# Subject: Distance for the doping plane: centre your samples on 13 nm

Hi Nalini,

Plan a short growth series with the plane of charged impurities 13 nm from the electron sheet in the middle sample, and one sample on either side. For an ideally thin sheet, the calculation gives about 55 m²/(V s) at 13 nm, against your 50 (500,000 cm²/(V s)). The thickness of a real electron layer can shift the mobility by more than that margin, so the series has to settle the final distance.

I have taken your 50 as the budget for scattering by those impurities alone. If it is the target for the whole device, see the last section before you order anything.

To check the choice, follow the dotted line in panel (a) to the thick solid curve and read down to the axis. The distance from that crossing to 13 nm is how much closer the plane may end up before the calculated mobility drops below 50.

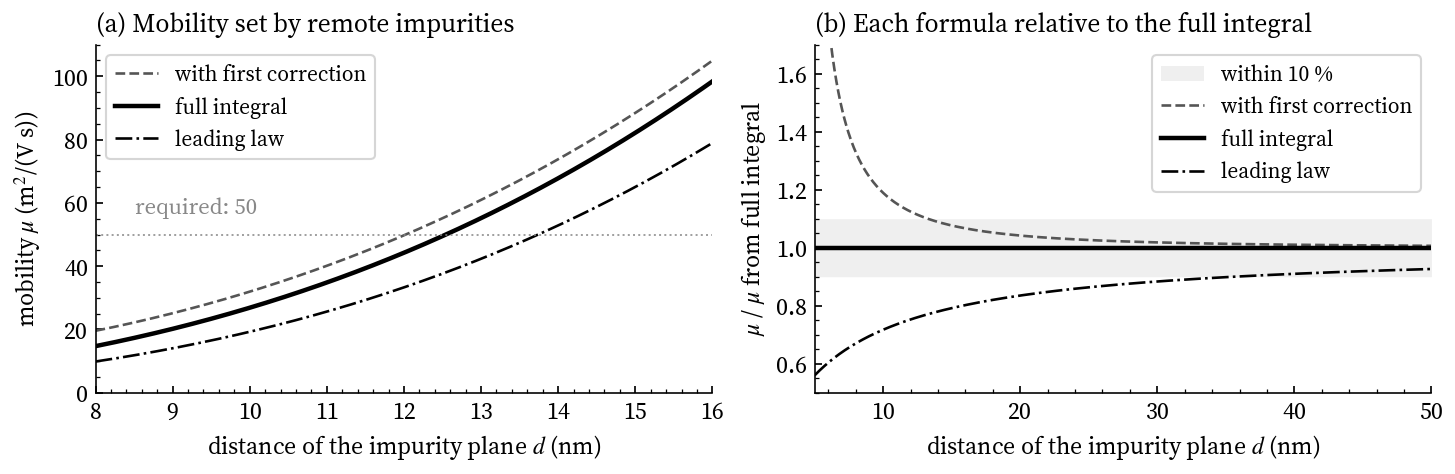

The curves are calculated for a very thin electron sheet at zero temperature, with an effective mass of 0.20 electron masses, relative permittivity 10, and $10^{17}$ electrons and as many randomly placed impurities per square metre. The solid curve evaluates the scattering integral in full. The other two are shortcuts for a distant plane.

## If you want a formula for your spreadsheet

Use the leading law, even though the corrected formula lies closer to the solid curve at your distances. For the densities above it reads

$$\mu = 0.0193\,d^3,$$

with the distance $d$ in nm and the mobility $\mu$ in m²/(V s). Keep that prefactor: if you fit a cube law to a point on the solid curve instead, it will promise too much at larger distances.

What matters here is the side on which each formula errs. The corrected formula reaches 50 at about 12 nm. Build it there and the full calculation gives you only about 44. The leading law asks for nearly 14 nm, so it costs you some extra barrier but keeps the calculated mobility above 50.

The two miss in opposite directions for a reason. The leading law treats the impurity potential as slightly too strong, so it predicts too much scattering. The first correction takes off too much, and the next term in the series would put some of it back.

Panel (b) shows where the choice stops mattering. Find where each broken curve enters the grey band: the corrected formula is within 10 % soon after 13 nm, while the leading law needs a plane almost three times as far away.

## Before you fix the design

**Other scattering.** Phonons, rough interfaces, alloy disorder and dislocations are not included. Scattering rates add, so for a device target $\mu_{\rm dev}$ the impurities must allow

$$\mu_{\rm imp}=\left(\frac{1}{\mu_{\rm dev}}-\frac{1}{\mu_{\rm other}}\right)^{-1}.$$

Suppose everything else together would limit you to 100 m²/(V s). For a device value of 50, the impurities must then allow 100 as well, and the solid curve gets there only just beyond the right-hand edge of panel (a). With your own estimate of $\mu_{\rm other}$, work out $\mu_{\rm imp}$ and read the new centre for your series from the solid curve.

**Thickness of the electron layer.** At this density, real electrons sit about 2 nm from the barrier on average, and are not in an ideal sheet. At a distance of 10 nm that changes the mobility by tens of per cent, while your margin at 13 nm is only about 10 %. This is why I suggest a series and not a single sample.

**Voltage across the barrier.** If the impurity plane alone balances the electrons, the potential drops by 0.18 V per nanometre, or about 2.3 V over 13 nm. Please check that your band offset can hold this. If it can't, the electron density will fall, and these curves, drawn for fixed density, no longer apply.

If you send me your estimate for the other scattering, I'll read off the new distance with you.

Best,
Tomasz